# Water tolerance of ammonia nitridation of an oxide

An oxide MO$_x$ exposed to ammonia and hydrogen can turn into the nitride MN$_y$ as long as the water vapour at its surface stays below a threshold pressure. This text derives the threshold, explains the role of hydrogen, and finds how much gas is needed to carry away the water that the reaction itself releases. The illustration is a TiO$_2$ film converted to TiN at 1100 K.

## 1. Premises and conventions

1. Temperature $T$ and total pressure $P$ are uniform and constant.
2. The gas is an ideal mixture. Each species $i$ has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^0)$, with partial pressure $p_i$ and standard pressure $p^0=$ 100 kPa.
3. The oxide and the nitride are separate, pure, stoichiometric bulk solids. Their chemical potentials depend on temperature alone, so surface, strain and pressure terms are left out.
4. No other solid forms, and the conversion is not driven by a second reaction.
5. The numbers $x$ and $y$ are positive and count the oxygen and nitrogen atoms per metal atom.

The reduced pressures are written

$$a=\frac{p_{\mathrm{NH_3}}}{p^0},\qquad b=\frac{p_{\mathrm{H_2}}}{p^0},\qquad w=\frac{p_{\mathrm{H_2O}}}{p^0}.$$

These are the actual pressures at the solid surface. The ammonia need not be in equilibrium with nitrogen and hydrogen.

## 2. The balanced reaction

Let one metal atom pass from oxide to nitride. Its $x$ oxygen atoms leave as $x$ molecules of water, which contain $2x$ hydrogen atoms. Its $y$ nitrogen atoms arrive as $y$ molecules of ammonia, which bring $3y$ hydrogen atoms. The difference, $2x-3y$ atoms, must come from molecular hydrogen. This fixes the number of H$_2$ molecules consumed:

$$h=x-\tfrac32 y .$$

The reaction is therefore

$$\mathrm{MO}_x+y\,\mathrm{NH_3}+h\,\mathrm{H_2}\;\rightarrow\;\mathrm{MN}_y+x\,\mathrm{H_2O}.$$

If $h$ is negative, $|h|$ molecules of hydrogen are released instead of consumed. The same equations then hold with the sign of $h$ retained.

**Link to valence.** Assign the formal charge $-2$ to oxygen and $-3$ to nitrogen. The metal then has valence $2x$ in the oxide and $3y$ in the nitride, so

$$h=\frac{2x-3y}{2}=\frac{\text{valence in oxide}-\text{valence in nitride}}{2}.$$

Each H$_2$ molecule that becomes part of water or ammonia gives up two electrons in this formal count. Hydrogen is consumed when the metal is reduced, released when the metal is oxidised, and absent from the balance when the valence is unchanged.

## 3. Direction of the reaction

Let $\xi$ be the extent of reaction in moles of metal converted. At constant temperature and pressure, the Gibbs energy of solids and gas together changes by

$$\mathrm dG=\sum_i\mu_i\,\mathrm dn_i=-A\,\mathrm d\xi,$$

where the affinity is

$$A=\mu_{\mathrm{MO}_x}+y\mu_{\mathrm{NH_3}}+h\mu_{\mathrm{H_2}}-\mu_{\mathrm{MN}_y}-x\mu_{\mathrm{H_2O}} .$$

By the second law, a spontaneous change at constant $T$ and $P$, with no work other than that of expansion, lowers $G$. Conversion to nitride means $\mathrm d\xi>0$ and therefore requires $A>0$. At $A=0$ the two solids coexist with the gas. At $A<0$ the reverse reaction, oxidation of the nitride by water, is the permitted one.

**Reading with potentials.** Define a nitrogen potential and an oxygen potential set by the gas:

$$\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}},\qquad
\mu_{\mathrm O}=\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}} .$$

Inserting $h=x-\tfrac32y$ and collecting terms gives

$$A=\mu_{\mathrm{MO}_x}-\mu_{\mathrm{MN}_y}+y\mu_{\mathrm N}-x\mu_{\mathrm O}.$$

Hydrogen acts twice. It lowers the nitrogen potential, which hinders nitridation with weight $\tfrac32y$. It also lowers the oxygen potential, which helps nitridation with weight $x$. The difference of the two weights is $h$.

## 4. The water threshold

Insert the ideal-gas potentials into the affinity. The standard terms combine into

$$\Delta G^\circ=\mu_{\mathrm{MN}_y}+x\mu^\circ_{\mathrm{H_2O}}-\mu_{\mathrm{MO}_x}-y\mu^\circ_{\mathrm{NH_3}}-h\mu^\circ_{\mathrm{H_2}},$$

and the logarithms combine into the reaction quotient $Q$:

$$A=-\Delta G^\circ-RT\ln Q,\qquad Q=\frac{w^x}{a^y\,b^h}.$$

With the equilibrium constant $K=\exp(-\Delta G^\circ/RT)$ this becomes $A=RT\ln(K/Q)$. The condition $A>0$ is the same as $Q<K$. Multiplication by the positive quantity $a^yb^h$ gives

$$\boxed{\,w^x<K\,a^y\,b^{\,x-3y/2}\,}$$

Since $x>0$, the $x$-th root preserves the inequality. The water pressure must stay below

$$p^*_{\mathrm{H_2O}}=p^0\left(K\,a^y\,b^h\right)^{1/x}.$$

The affinity can also be written in terms of this threshold. Because $K a^yb^h=(p^*_{\mathrm{H_2O}}/p^0)^x$,

$$A=xRT\ln\frac{p^*_{\mathrm{H_2O}}}{p_{\mathrm{H_2O}}} .$$

The constant $K$ belongs to the reaction written for one metal atom. Writing the reaction for $m$ metal atoms multiplies $x$, $y$, $h$ and $\Delta G^\circ$ by $m$ and turns $K$ into $K^m$. The root becomes the $mx$-th, and the threshold is unchanged.

## 5. What the threshold depends on

**Ammonia and hydrogen.** Taking the logarithm of the threshold gives

$$\ln\frac{p^*_{\mathrm{H_2O}}}{p^0}=\frac1x\left(\ln K+y\ln a+h\ln b\right).$$

The threshold varies as $a^{y/x}$ and as $b^{h/x}$. The exponents follow from the formulas of the solids:

| Conversion per metal atom | $x$ | $y$ | $h$ | Exponent of NH$_3$ | Exponent of H$_2$ |
|---|---|---|---|---|---|
| GaO$_{3/2}$ → GaN | 3/2 | 1 | 0 | 2/3 | 0 |
| SiO$_2$ → SiN$_{4/3}$ | 2 | 4/3 | 0 | 2/3 | 0 |
| TiO$_2$ → TiN | 2 | 1 | 1/2 | 1/2 | 1/4 |
| TaO$_{5/2}$ → TaN | 5/2 | 1 | 1 | 2/5 | 2/5 |
| MO → MN | 1 | 1 | −1/2 | 1 | −1/2 |

In the first two rows, added hydrogen leaves the threshold unchanged at fixed ammonia pressure. In the next two it raises the threshold. In the last row it lowers it.

**Total pressure.** Multiply both reactive pressures by the same factor $c$. The threshold is multiplied by $c^{(y+h)/x}$, and since $y+h=x-\tfrac12y$,

$$p^*_{\mathrm{H_2O}}\propto c^{\,1-y/(2x)} .$$

If the total pressure is scaled by $c$ at fixed mole fractions of ammonia and hydrogen, the tolerated mole fraction of water varies as $c^{-y/(2x)}$. For $y<2x$, as in all rows of the table, lowering the total pressure thus reduces the tolerated water pressure but raises the tolerated water fraction.

**Best mixture for a reduced metal.** Let $h>0$ and let the sum $a+b=s$ be fixed. Write $a=us$ and $b=(1-u)s$ with $0<u<1$. The part of $x\ln(p^*_{\mathrm{H_2O}}/p^0)$ that depends on $u$ is $y\ln u+h\ln(1-u)$, with derivative

$$\frac{y}{u}-\frac{h}{1-u}=\frac{y-(y+h)u}{u(1-u)} .$$

It is positive below $u=y/(y+h)$ and negative above, so this point is the maximum. There $a:b=y:h$, which is the ratio in which the reaction consumes the two gases. For TiO$_2$ → TiN the best ratio of ammonia to hydrogen is 2 : 1.

**Cracked ammonia.** Suppose that the ammonia does reach equilibrium with nitrogen and hydrogen through $\tfrac12\mathrm{N_2}+\tfrac32\mathrm{H_2}=\mathrm{NH_3}$, with constant $K_a$. With $q=p_{\mathrm{N_2}}/p^0$, its pressure is $a_{\mathrm{eq}}=K_a q^{1/2}b^{3/2}$. Substitution into the boxed condition gives

$$w^x<K\,K_a^{\,y}\,q^{y/2}\,b^{x}.$$

This is the condition for nitridation by molecular nitrogen with hydrogen as the reducing agent. If instead the ammonia pressure exceeds $a_{\mathrm{eq}}$ by a factor $\omega$ at the same $q$ and $b$, the water threshold is higher by the factor $\omega^{y/x}$. The gain from ammonia thus comes from its departure from equilibrium with nitrogen and hydrogen.

## 6. Water from the reaction itself

Even a dry feed becomes wet as it reacts. To find the limit, follow a portion of gas that contains one mole of dry feed, with mole fractions $f_A$ of ammonia, $f_H$ of hydrogen and $f_I$ of an inert gas, all positive. Two further premises apply here: this reaction alone changes the gas composition, so ammonia does not crack, and diffusion does not separate the species.

After an extent $\xi$ per mole of feed, the amounts are

$$n_A=f_A-y\xi,\quad n_H=f_H-h\xi,\quad n_W=x\xi,\quad n_I=f_I .$$

Their sum is $N=1+(x-y-h)\xi=1+\tfrac12y\xi$. Each reduced pressure is $n_iP/(Np^0)$, so

$$\ln Q=x\ln n_W-y\ln n_A-h\ln n_H+\frac y2\ln\frac{P}{Np^0}.$$

**The quotient rises steadily.** Let $\nu_i=\mathrm dn_i/\mathrm d\xi$, which equals $x$, $-y$, $-h$ and $0$ for water, ammonia, hydrogen and inert gas. Their sum is $\tfrac12y$. Differentiation gives

$$\frac{\mathrm d\ln Q}{\mathrm d\xi}=\sum_i\frac{\nu_i^2}{n_i}-\frac{(y/2)^2}{N}
=\sum_i n_i\left(\frac{\nu_i}{n_i}-\frac{y}{2N}\right)^2 .$$

The second form follows by expanding the square and using $\sum_i n_i=N$ and $\sum_i\nu_i=y/2$. It is a sum of squares with positive weights. The inert gas contributes $f_I\,y^2/(4N^2)>0$, so the sum is positive.

At $\xi\to0$ the water amount vanishes and $\ln Q\to-\infty$. At the largest possible $\xi$ a reactant gas is exhausted and $\ln Q\to+\infty$. Hence $Q=K$ has exactly one solution $\xi_e$. The affinity is positive below it and negative above it.

**Least amount of feed.** The amounts $n_i$ are linear in $\xi$. If two portions with different extents mix, the mixture is again the feed advanced by an extent, namely the average weighted by the amounts of feed. Mixing therefore cannot carry the gas beyond $\xi_e$, and neither can the reaction. If $n_{\mathrm{ox}}$ moles of oxide formula units are to be converted by $F$ moles of feed, then $n_{\mathrm{ox}}\le F\xi_e$, or

$$F\ge\frac{n_{\mathrm{ox}}}{\xi_e}.$$

This bound comes from equilibrium and mass balance. It contains no reaction rate.

## 7. Illustration: TiO$_2$ to TiN at 1100 K

For $x=2$ and $y=1$ the reaction is

$$\mathrm{TiO_2}+\mathrm{NH_3}+\tfrac12\mathrm{H_2}\rightarrow\mathrm{TiN}+2\,\mathrm{H_2O}.$$

The metal goes from valence 4 to valence 3, so hydrogen is consumed. The threshold is

$$p^*_{\mathrm{H_2O}}=p^0\sqrt{K\,a\,b^{1/2}} .$$

**Inputs.** The total pressure is 100 kPa, with 20 kPa of ammonia and 10 kPa of hydrogen; argon makes up the rest. This is the best ratio found in section 5. The standard Gibbs energy of reaction is an assumed model parameter, $\Delta G^\circ=$ 65 kJ/mol at 1100 K. The results below therefore belong to this model of the conversion.

**Step 1: equilibrium constant.** From $K=\exp(-\Delta G^\circ/RT)$ one obtains $K=$ 8.19 × 10⁻⁴.

**Step 2: threshold.** The formula gives $p^*_{\mathrm{H_2O}}=$ 720 Pa, which is 0.720 percent of the total pressure.

**Step 3: driving force.** Let the water pressure at the surface be 100 Pa, with the ammonia and hydrogen pressures as stated. It lies below the threshold, so conversion to nitride is permitted. The affinity is $A=2RT\ln(p^*_{\mathrm{H_2O}}/p_{\mathrm{H_2O}})=$ 36.1 kJ/mol.

**Step 4: effect of the assumed Gibbs energy.** Raising $\Delta G^\circ$ by an amount $\delta$ multiplies the threshold by $\exp(-\delta/2RT)$. For $\delta=$ 10 kJ/mol this factor is 0.579.

The water threshold has a broad maximum at two parts of ammonia to one of hydrogen, and the higher Gibbs energy lowers the whole curve without moving this maximum. Plotted is $p^*_{\mathrm{H_2O}}$ against the ammonia share $u$ for $\Delta G^\circ=$ 65 and 75 kJ/mol, with the temperature held at 1100 K and the sum of the ammonia and hydrogen pressures at 30 kPa. Conversion to nitride is permitted below each curve, and the water pressure of 100 Pa from step 3 meets this condition except close to pure hydrogen or pure ammonia.

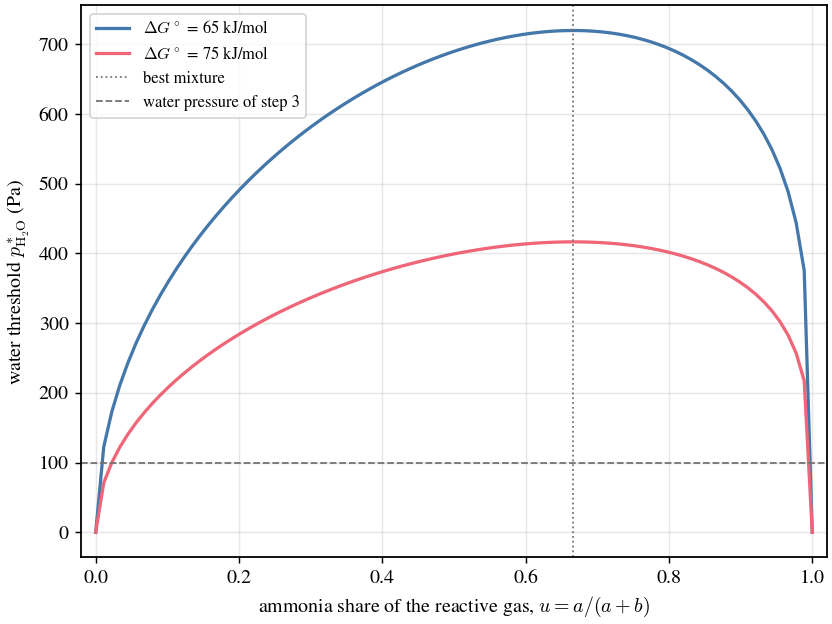

**Step 5: limit for a dry feed.** Now let the same gas enter dry, with argon filling the place of the water. The equation $Q=K$ of section 6 becomes

$$\frac{4\xi_e^2}{(f_A-\xi_e)\,(f_H-\tfrac12\xi_e)^{1/2}}\left(\frac{P}{p^0(1+\tfrac12\xi_e)}\right)^{1/2}=K .$$

Its numerical solution is $\xi_e=$ 0.00355 mol of TiO$_2$ per mole of feed. The water pressure in the gas is then $2\xi_eP/(1+\tfrac12\xi_e)=$ 709 Pa. This is lower than the threshold of step 2, because the reaction has used up part of the ammonia and hydrogen.

**Step 6: gas needed for a film.** Take a dense rutile film of thickness $d=$ 10 nm on one face of a wafer of diameter 300 mm. The compiled lattice constants (Burdett 1987) are $a_r=$ 4.59308 Å and $c_r=$ 2.95889 Å at 295 K, and the film thickness refers to the same temperature. The tetragonal rutile cell, of volume $a_r^2c_r$, holds two formula units. The amount of oxide per area is

$$\frac{n_{\mathrm{ox}}}{S}=\frac{2d}{N_{\mathrm A}\,a_r^2c_r},$$

where $S$ is the wafer area and $N_{\mathrm A}$ the Avogadro constant. This gives 5.32 × 10⁻⁸ mol/cm². Multiplication by $S$ and division by $\xi_e$ give the least amount of feed, $F_{\min}=$ 0.0106 mol. As an ideal gas at 273.15 K and 101.325 kPa it fills 237 cm³.

For this model, complete conversion of the film thus requires a water pressure at the surface below the local threshold throughout, and at least 237 standard cubic centimetres of dry feed to carry the released water away.